# Mode splitting of a doubly tuned transformer

Two identical lossless LC tanks, coupled by mutual inductance alone, have two resonant frequencies, one on each side of the frequency of a single tank. The pair of frequencies fixes the magnitude of the coupling coefficient. The derivation below finds the two modes, shows that both appear in the response of a transformer used as an amplifier load, and inverts the result for design.

## Premises and conventions

1. The transformer has two coils, each of self-inductance $L$, with mutual inductance $M=kL$.
2. A capacitance $C$ lies across each coil. It includes the output capacitance of the driving transistor on the primary side and the input capacitance of the next stage on the secondary side, and the two totals are equal.
3. There is no resistance, and no capacitance connects one tank to the other.
4. $L$, $M$ and $C$ are lumped elements that do not depend on frequency, voltage or current.

The voltage $v_n$ across coil $n$ ($n=1,2$) is positive at its dotted terminal, and the coil current $i_n$ enters that terminal. Take $0<k<1$ at first; the opposite sign is treated later. A dot over a symbol is a time derivative. The angular frequency of one tank with the coupling removed is

$$\omega_0=2\pi f_0=\frac{1}{\sqrt{LC}} .$$

The bound on $k$ follows from the magnetic energy,

$$E_m=\tfrac12 L i_1^2+kL\,i_1i_2+\tfrac12 L i_2^2
=\tfrac14 L\left[(1+k)(i_1+i_2)^2+(1-k)(i_1-i_2)^2\right].$$

This is positive for every nonzero pair of currents if and only if $|k|<1$. Both $1+k$ and $1-k$ are then positive, so the square roots taken below are real.

## Step 1: circuit equations

The coupled coils obey

$$v_1=L\,\dot i_1+kL\,\dot i_2,\qquad v_2=kL\,\dot i_1+L\,\dot i_2 .$$

With no source connected, the currents leaving each dotted node through the coil and the capacitor add to zero:

$$i_n+C\dot v_n=0\quad\Rightarrow\quad \dot i_n=-C\ddot v_n .$$

Substitution into the coil equations, with $LC=1/\omega_0^2$, gives

$$v_1+\frac{1}{\omega_0^2}\left(\ddot v_1+k\ddot v_2\right)=0,\qquad
v_2+\frac{1}{\omega_0^2}\left(k\ddot v_1+\ddot v_2\right)=0 .$$

## Step 2: decoupling by symmetry

The two equations change into each other when the labels 1 and 2 are exchanged. This suggests the sum and difference voltages

$$s=v_1+v_2,\qquad d=v_1-v_2 .$$

Adding the equations gives an equation for $s$ alone, and subtracting them gives one for $d$ alone:

$$s+\frac{1+k}{\omega_0^2}\,\ddot s=0,\qquad
d+\frac{1-k}{\omega_0^2}\,\ddot d=0 .$$

Each is the equation of a simple harmonic oscillator. The angular frequencies are

$$\boxed{\;\omega_s=\frac{\omega_0}{\sqrt{1+k}},\qquad \omega_d=\frac{\omega_0}{\sqrt{1-k}}\;}$$

The solutions are $s=A\cos(\omega_s t+\varphi_s)$ and $d=B\cos(\omega_d t+\varphi_d)$. Since $v_1=(s+d)/2$ and $v_2=(s-d)/2$,

$$v_{1,2}=\tfrac12\left[A\cos(\omega_s t+\varphi_s)\pm B\cos(\omega_d t+\varphi_d)\right].$$

The four constants match any initial values of the two capacitor voltages and two coil currents. The free circuit therefore has no further resonant frequency.

The modes have a direct reading in terms of flux. In the sum mode $i_1=i_2$, so each coil links the flux $(L+M)i_1$ and acts as an inductance $L(1+k)$. In the difference mode $i_2=-i_1$, so each coil acts as an inductance $L(1-k)$. The larger inductance gives the lower frequency.

## Step 3: both modes appear in the amplifier load

Now let the transistor inject a sinusoidal current into the dotted primary node. It is modelled as an ideal current source with phasor $I_1$ and time factor $e^{j\omega t}$. Nothing beyond the capacitance $C$ loads the secondary. With capital letters for the other phasors, and coil currents $J_1$ and $J_2$, the node equations are

$$I_1=J_1+j\omega C V_1,\qquad 0=J_2+j\omega C V_2 .$$

The coil equations, added and subtracted, read

$$V_1\pm V_2=j\omega L(1\pm k)(J_1\pm J_2).$$

The node equations give $J_1\pm J_2=I_1-j\omega C(V_1\pm V_2)$. Insert this and collect the voltage terms:

$$V_1\pm V_2=\frac{j\omega L(1\pm k)}{1-(1\pm k)\,\omega^2/\omega_0^2}\,I_1 .$$

Half the difference between the upper-sign and lower-sign results is $V_2$. Put $x=\omega^2/\omega_0^2$. Over the common denominator, the numerator of that difference contains

$$(1+k)\left[1-(1-k)x\right]-(1-k)\left[1-(1+k)x\right]=2k,$$

because the terms in $x$ cancel. The transimpedance of the load is therefore

$$Z_{21}=\frac{V_2}{I_1}=\frac{j\omega kL}{\left(1-\omega^2/\omega_s^2\right)\left(1-\omega^2/\omega_d^2\right)} .$$

The numerator is nonzero at both mode frequencies, so neither pole cancels. In this lossless model, $|Z_{21}|$ diverges at $\omega_s$ and at $\omega_d$. Between the two poles one factor of the denominator is negative and the other positive, so $Z_{21}$ is a negative imaginary number for $k>0$.

## Step 4: from two frequencies to the coupling

Let $f_\text{low}=\omega_s/2\pi$ and $f_\text{high}=\omega_d/2\pi$. Squaring the mode formulas gives two expressions for the same quantity:

$$f_\text{low}^2(1+k)=f_0^2=f_\text{high}^2(1-k).$$

Collect the terms in $k$ on one side:

$$k\left(f_\text{high}^2+f_\text{low}^2\right)=f_\text{high}^2-f_\text{low}^2 .$$

Hence

$$\boxed{\;k=\frac{f_\text{high}^2-f_\text{low}^2}{f_\text{high}^2+f_\text{low}^2}\;}$$

Putting this $k$ back into $f_0^2=f_\text{low}^2(1+k)$ gives the tank frequency,

$$f_0^2=\frac{2f_\text{low}^2f_\text{high}^2}{f_\text{low}^2+f_\text{high}^2}.$$

**Sign of the coupling.** If one winding is reversed while the dot labels stay in place, $k$ becomes negative. The sum mode then has the higher frequency and the difference mode the lower one. The set of two frequencies depends on $|k|$, so for either sign the boxed formula returns $|k|$. The sign appears in $Z_{21}$, whose numerator is proportional to $k$ while its denominator is unchanged by $k\to-k$.

## Step 5: design form

A load is conveniently specified by the midpoint $f_c$ of its two modes and their spacing $\Delta$:

$$f_\text{low}=f_c-\frac{\Delta}{2},\qquad f_\text{high}=f_c+\frac{\Delta}{2},\qquad 0<\Delta<2f_c .$$

Then $f_\text{high}^2-f_\text{low}^2=2f_c\Delta$ and $f_\text{high}^2+f_\text{low}^2=2f_c^2+\Delta^2/2$. The product of the two frequencies is $f_c^2-\Delta^2/4$. The results of Step 4 become

$$k=\frac{f_c\Delta}{f_c^2+\Delta^2/4},\qquad
f_0=\frac{f_c^2-\Delta^2/4}{\sqrt{f_c^2+\Delta^2/4}} .$$

The numerator of $f_0$ is smaller than $f_c^2$ and the denominator is larger than $f_c$. Hence $f_0<f_c$: to centre the two modes on a carrier, each separate tank must be tuned below that carrier.

The effect of a small frequency error follows from the ratio $(1+k)/(1-k)=f_\text{high}^2/f_\text{low}^2$. Take the logarithm of both sides and differentiate:

$$\frac{2\,\delta k}{1-k^2}=2\left(\frac{\delta f_\text{high}}{f_\text{high}}-\frac{\delta f_\text{low}}{f_\text{low}}\right).$$

To first order, therefore,

$$\delta k=(1-k^2)\left(\frac{\delta f_\text{high}}{f_\text{high}}-\frac{\delta f_\text{low}}{f_\text{low}}\right).$$

Equal fractional errors in the two frequencies cancel.

## Numerical illustration: a 28 GHz phased-array amplifier load

Let the two modes of a model load be centred on 28 GHz with a specified spacing of 6 GHz. Each coil has an assumed self-inductance of 0.15 nH. The numbers that depend on this inductance belong to the model.

**Mode frequencies.** The specification places the modes at $f_\text{low}=$ 25 GHz and $f_\text{high}=$ 31 GHz.

**Coupling and tank tuning.** The formulas of Step 4 give $k=$ 0.212 and $f_0=$ 27.52 GHz. The tank frequency lies below the carrier, as derived.

Step 2 gives the two mode frequencies, plotted here against the coupling coefficient with the tank frequency held at $f_0=$ 27.52 GHz. As $k$ grows, the difference mode rises by more than the sum mode falls, so their midpoint moves above $f_0$. At the design value $k=$ 0.212 the midpoint reaches the carrier at 28 GHz.

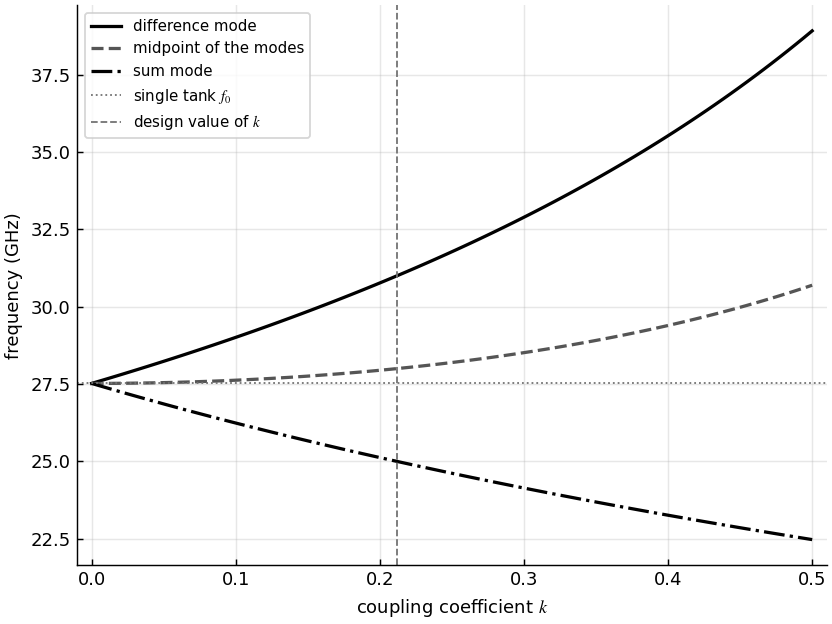

**Element values.** The mutual inductance is $M=kL=$ 0.0318 nH. The total capacitance across each coil is

$$C=\frac{1}{(2\pi f_0)^2L},$$

which equals 223 fF. This total includes the transistor capacitances named in the premises.

**Check.** The inductance $L+M$ with this $C$ resonates at 25 GHz, and $L-M$ with the same $C$ resonates at 31 GHz. These are the two specified modes.

**Transimpedance at the carrier.** For $k>0$, the formula of Step 3 at 28 GHz gives $Z_{21}=-jX$ with $X=$ 119 Ω.

**Sensitivity.** If the upper mode is read 0.1 GHz too high and the lower mode is read correctly, the inferred coupling coefficient is too large by 0.0031 to first order.